# Strain around a hole: from the Cesàro integral to a graphene nanocone

**Lecturer:** We use Cartesian axes and sum over repeated indices. A comma denotes a derivative, so $u_{i,j}=\partial u_i/\partial x_j$. Until Problem 6 the displacement gradients are small and we keep their first order:

$$\varepsilon_{ij}=\tfrac12(u_{i,j}+u_{j,i}),\qquad w_{ij}=\tfrac12(u_{i,j}-u_{j,i}),\qquad u_{i,j}=\varepsilon_{ij}+w_{ij}.$$

The strain $\varepsilon_{ij}$ is single-valued and twice continuously differentiable in the body. The question is whether the displacement $u_i$ is single-valued too.

## Problem 1: What strain knows about rotation

*Express the gradient of $w_{ij}$ through the strain.*

**Student:** A rigid rotation has zero strain. How can strain tell me anything about $w_{ij}$?

**Lecturer:** It leaves the value of $w_{ij}$ at one point free, but it fixes the gradient. Write out the difference of two strain gradients:

$$\varepsilon_{ik,j}-\varepsilon_{jk,i}=\tfrac12\left(u_{i,kj}+u_{k,ij}-u_{j,ki}-u_{k,ji}\right).$$

The second and fourth terms cancel, because partial derivatives commute. What remains is the derivative of $w_{ij}$:

$$w_{ij,k}=A_{ijk},\qquad A_{ijk}\equiv\varepsilon_{ik,j}-\varepsilon_{jk,i}.$$

**Student:** So a uniform strain forces a uniform rotation?

**Lecturer:** In a connected body, yes: all $A_{ijk}$ vanish, so $w_{ij}$ is constant.

## Problem 2: The Cesàro integral

*Given $u^0_i$ and $w^0_{ij}$ at a point $x^0$, find $u_i(x)$ from the strain along a path from $x^0$ to $x$.*

**Lecturer:** Call the running point on the path $y$. Integrating the displacement gradient gives

$$u_i(x)=u^0_i+\int_{x^0}^{x}(\varepsilon_{ik}+w_{ik})\,dy_k .$$

**Student:** That needs $w_{ik}$ along the whole path, and I have it at one point.

**Lecturer:** Then trade it for its gradient by integrating by parts. Hold $x$ fixed and differentiate along the path:

$$d\left[(x_j-y_j)\,w_{ij}\right]=-w_{ik}\,dy_k+(x_j-y_j)\,w_{ij,k}\,dy_k .$$

The bracket vanishes at $y=x$ and equals $(x_j-x^0_j)w^0_{ij}$ at $y=x^0$. Hence

$$\int_{x^0}^{x} w_{ik}\,dy_k=w^0_{ij}(x_j-x^0_j)+\int_{x^0}^{x}(x_j-y_j)\,w_{ij,k}\,dy_k .$$

Insert Problem 1, and the Cesàro integral follows:

$$u_i(x)=u^0_i+w^0_{ij}(x_j-x^0_j)+\int_{x^0}^{x}U_{ik}\,dy_k,$$

$$U_{ik}(x;y)=\varepsilon_{ik}(y)+(x_j-y_j)\,A_{ijk}(y).$$

**Student:** Why does the end point $x$ appear inside the integrand?

**Lecturer:** It is a lever arm. A change of rotation $dw_{ij}$ at $y$ turns the rest of the path, and this moves its end by $(x_j-y_j)\,dw_{ij}$.

## Problem 3: When does the path matter?

*Now start from a given strain field, without assuming that a displacement exists. Find the local condition under which the integral is unchanged when the path is deformed inside the body. Show that the result then has the given strain.*

**Student:** You derived the formula from a displacement. Now you take the displacement away and keep the formula?

**Lecturer:** Yes, as a definition of $u_i$ that we have to test. For fixed $x$, the integral is insensitive to deformations of the path if the curl of $U_{ik}$ in $y$ vanishes; this is Stokes' theorem on the surface swept by the path. Differentiate:

$$\frac{\partial U_{ik}}{\partial y_l}=\varepsilon_{ik,l}-A_{ilk}+(x_j-y_j)A_{ijk,l}
=\varepsilon_{lk,i}+(x_j-y_j)A_{ijk,l}.$$

The first term on the right is symmetric in $k$ and $l$, so it drops out of the curl:

$$\frac{\partial U_{ik}}{\partial y_l}-\frac{\partial U_{il}}{\partial y_k}
=(x_j-y_j)\left(\varepsilon_{ik,jl}-\varepsilon_{jk,il}-\varepsilon_{il,jk}+\varepsilon_{jl,ik}\right).$$

The curl vanishes for every $x$ if the second bracket is zero. These are the Saint-Venant compatibility conditions:

$$\varepsilon_{ik,jl}+\varepsilon_{jl,ik}-\varepsilon_{jk,il}-\varepsilon_{il,jk}=0 .$$

**Student:** And the strain of this $u_i$? Nothing so far says that it returns $\varepsilon_{ij}$.

**Lecturer:** Move the end point $x$ a little. The end of the path contributes $U_{il}(x;x)=\varepsilon_{il}(x)$, and the lever arm contributes the rest:

$$u_{i,l}(x)=\varepsilon_{il}(x)+w^0_{il}+\int_{x^0}^{x}A_{ilk}\,dy_k .$$

Both $w^0_{il}$ and $A_{ilk}$ are antisymmetric in $i$ and $l$. The symmetric part of $u_{i,l}$ is therefore $\varepsilon_{il}$, as required.

**Student:** Then compatibility settles the matter?

**Lecturer:** It does in a simply connected body, where any path can be deformed into any other with the same ends. A hole can block that deformation.

## Problem 4: The Weingarten theorem

*Let the body have one hole, such that every closed loop can be deformed inside the body into a whole number of circuits of one loop $C$. The strain is compatible everywhere in the body. Find the jump $[u_i]$, the value after one circuit of $C$ minus the value before.*

**Lecturer:** Two paths to the same $x$ that differ by one circuit give values that differ by the closed integral of $U_{ik}$. In it, $x$ appears linearly, so we can take it outside:

$$[u_i](x)=\oint_C U_{ik}\,dy_k=b_i+\Omega_{ij}x_j,$$

$$\Omega_{ij}=\oint_C A_{ijk}\,dy_k,\qquad
b_i=\oint_C\left(\varepsilon_{ik}-y_jA_{ijk}\right)dy_k .$$

Since $\Omega_{ij}$ is antisymmetric, it has three independent components. Define a vector by $\Omega_{ij}=-e_{ijk}\Omega_k$, where $e_{ijk}$ is the permutation symbol, so that $\Omega_3=\Omega_{21}$. Then

$$[\mathbf u](\mathbf x)=\mathbf b+\boldsymbol\Omega\times\mathbf x .$$

This is the Weingarten theorem: the jump is an infinitesimal rigid motion.

**Student:** The strain may vary wildly around the hole. Why can't the jump vary too?

**Lecturer:** The strain is the same before and after the circuit, so the jump has zero strain. The integrals say the same: $b_i$ and $\Omega_{ij}$ contain no $x$. By Problem 3 they also keep their values when $C$ is deformed inside the body.

**Student:** How many conditions make $u_i$ single-valued?

**Lecturer:** Six for this hole: $b_i=0$ and $\Omega_i=0$. They are necessary, because a rigid motion that vanishes at every point of the body has $\mathbf b=\boldsymbol\Omega=0$. They are sufficient, because any other loop gives a whole multiple of the same integrals. With the hole's axis along $x_3$, the six Volterra distortions are:

| Constants | Name |
|---|---|
| $b_1,\ b_2$ | edge dislocations |
| $b_3$ | screw dislocation |
| $\Omega_1,\ \Omega_2$ | twist disclinations |
| $\Omega_3$ | wedge disclination |

**Student:** Does a bubble inside a solid ball also bring six conditions?

**Lecturer:** No. A loop around the bubble can slide off it and shrink to a point, so its integral is zero. The holes that count here are tunnels.

**Student:** Let me test $b_i$ on a screw dislocation, $u_3=B\theta/2\pi$, with $\theta$ the polar angle. Its strains are $\varepsilon_{31}=-By_2/4\pi r^2$ and $\varepsilon_{32}=By_1/4\pi r^2$. I get $\oint\varepsilon_{3k}\,dy_k=B/2$. Where is the other half?

**Lecturer:** In the lever term. Nothing depends on $y_3$, so $y_jA_{3jk}=y_j\varepsilon_{3k,j}$. The strain scales as $1/r$, hence $y_j\varepsilon_{3k,j}=-\varepsilon_{3k}$. The lever term adds a second $B/2$, and $b_3=B$.

**Student:** And if I move the origin?

**Lecturer:** Put it at $\mathbf a$ and write $\mathbf x=\mathbf a+\mathbf x'$. Then $\boldsymbol\Omega$ stays, while $\mathbf b'=\mathbf b+\boldsymbol\Omega\times\mathbf a$. The translation of a disclination has a meaning once the origin is stated.

## Problem 5: A wedge disclination in an annulus

*In a flat annulus around the origin take $\varepsilon_{11}=\varepsilon_{22}=\varphi$ with $\varphi=-s\ln(r/R)$ and all other strains zero. Here $R$ is a reference radius and $s>0$ is small enough that $|\varphi|\ll1$ and $2\pi s\ll1$. Find all six constants for a counterclockwise circuit.*

**Student:** Is this strain compatible at all?

**Lecturer:** With no dependence on $x_3$ and no strain component along it, one condition remains:

$$\varepsilon_{11,22}+\varepsilon_{22,11}-2\varepsilon_{12,12}=\varphi_{,11}+\varphi_{,22}=0 .$$

The logarithm satisfies it for $r>0$, and the hole removes the origin. For the wedge component,

$$\Omega_3=\Omega_{21}=\oint(\varphi_{,1}\,dy_2-\varphi_{,2}\,dy_1)
=-s\oint\frac{y_1\,dy_2-y_2\,dy_1}{r^2}=-2\pi s .$$

For the translation choose a circle about the origin:

$$b_i=\oint\left[\varphi\,dy_i-y_j\varphi_{,j}\,dy_i+\varphi_{,i}\,y_j\,dy_j\right]\qquad(i=1,2).$$

On the circle $\varphi$ is constant, $y_j\varphi_{,j}=-s$ is constant, and $y_j\,dy_j=0$. Since $\oint dy_i=0$, both components vanish. The constants $b_3$, $\Omega_1$ and $\Omega_2$ vanish because their integrands contain strain components along $x_3$ or derivatives along $x_3$. Five conditions are met and one fails.

**Student:** Show me the displacement itself. I want to see it jump.

**Lecturer:** Use $z=x_1+ix_2$. Up to a rigid motion,

$$u_1+iu_2=s\left[z-z\ln(z/R)\right].$$

Its derivative is $-s\ln(z/R)=\varphi-is\theta$. The real part is the isotropic strain, and the imaginary part is the counterclockwise rotation. After one circuit the logarithm has grown by $2\pi i$, so

$$[u_1+iu_2]=-2\pi i s\,z .$$

This is a clockwise rotation by $2\pi s$ about the origin, in agreement with $\Omega_3=-2\pi s$. If the annulus is cut along $\theta=0$ and deformed, a wedge of angle $2\pi s$ opens between its two edges.

## Problem 6: The pentagon in a graphene nanocone

*Six sectors of 60° meet at the centre of a hexagon in a honeycomb sheet. Remove one and join the free edges. As a model, let the sheet bend into a circular cone without stretching in its surface, and cut out a small disc around the apex. The slant length from apex to rim is an assumed 10 nm. Find the jump in rotation, the jump in position and the shape of the cone.*

**Student:** Removing one sector of six means $s=1/6$, so $2\pi s=\pi/3$, or 1.05 rad. That is not small. Haven't you just lost your premise?

**Lecturer:** Yes, so we replace the first-order displacement by a finite map. It takes a point $z=re^{i\theta}$ of a flat annulus to its place in the unrolled cone:

$$f(z)=\frac{R}{1-s}\left(\frac zR\right)^{1-s},\qquad f'(z)=\left(\frac zR\right)^{-s}.$$

As $\theta$ grows by $2\pi$, the polar angle of $f$ grows by $2\pi(1-s)=5\pi/3$. That is the angle of the five remaining sectors.

**Student:** What plays the part of strain now?

**Lecturer:** The map stretches all directions at a point by the same factor $|f'|$. Call its logarithm $\varphi$, and let $\omega$ be the local angle of rotation:

$$\ln f'=\varphi+i\omega,\qquad \varphi=-s\ln(r/R),\qquad\omega=-s\theta .$$

The Cauchy–Riemann equations for $\ln f'$ are $\varphi_{,1}=\omega_{,2}$ and $\varphi_{,2}=-\omega_{,1}$. They give

$$d\omega=\varphi_{,1}\,dy_2-\varphi_{,2}\,dy_1 .$$

This is the integrand for $\Omega_3$ in Problem 5, and no angle had to be small. The jump in rotation is therefore

$$[\omega]=-2\pi s=-\frac{\pi}{3}.$$

**Student:** Can I then use $\boldsymbol\Omega\times\mathbf x$ for the jump in position as well?

**Lecturer:** No, the finite map gives a finite rotation. After one circuit

$$f\;\to\;e^{-i\pi/3}f .$$

The apex stays fixed, so there is no translation about it. A rim point at distance $L$ from the apex moves along a chord of length

$$|[f]|=2L\sin\frac{\pi}{6}=L .$$

That is 10.0 nm. The linear law would give $\pi L/3$, or 10.5 nm, which is too large by 4.7 percent.

Replacing the linear law by the finite rotation changes the jump of a rim point as plotted here against the removed angle, with the slant length fixed at 10 nm. The two laws agree for small angles. The chord then falls increasingly below the straight line, and at one removed sector the gap is still small.

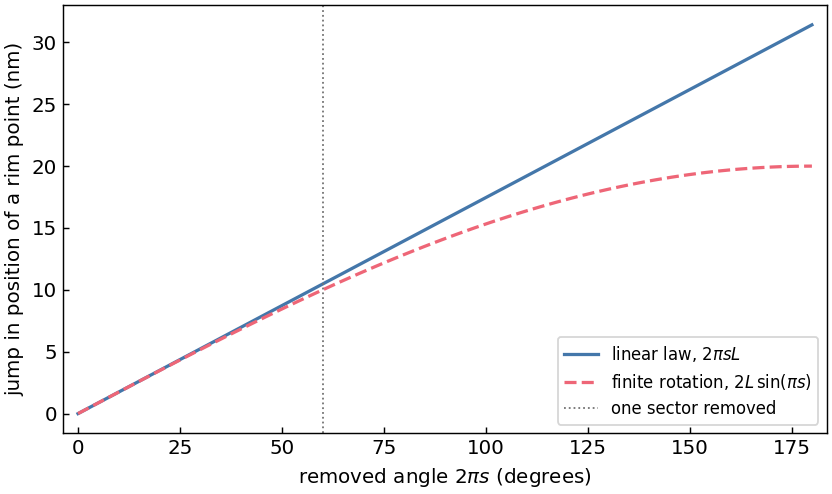

**Student:** But the finished cone has no gap and no stretching. Where did the jump go?

**Lecturer:** Into the joining of the edges. The map $f$ describes the unrolled sheet, and the rotation by $-\pi/3$ tells which points of its two edges become one. The honeycomb fits across the seam, because a rotation by $\pi/3$ about the centre of a hexagon maps the lattice onto itself. Each removed sector takes one of the six atoms of the central ring, so a pentagon remains.

**Student:** Could I press the ring around the pentagon flat without stretching it?

**Lecturer:** No. A smooth flat placement without stretching would agree locally with the unrolled sheet up to a rigid motion or a reflection. Followed around the ring, it would inherit a rotation by $\pi/3$ and fail to close.

**Student:** Then the cone's shape should follow from the same angle.

**Lecturer:** Compare the circle at slant distance $\rho$ before and after rolling. With $\alpha$ the angle between axis and surface,

$$2\pi(1-s)\rho=2\pi\rho\sin\alpha,\qquad \sin\alpha=1-s=\frac56 .$$

The full apex angle is $2\alpha=$ 112.9°. For the assumed slant length, the rim has a radius of 8.33 nm and lies 5.53 nm from the apex along the axis.

**Student:** So the strain is compatible everywhere around the pentagon, and one failed condition of six makes the cone.

**Lecturer:** In this model, yes: the translation about the apex vanishes, the wedge rotation is $-\pi/3$, and that rotation fixes the apex angle.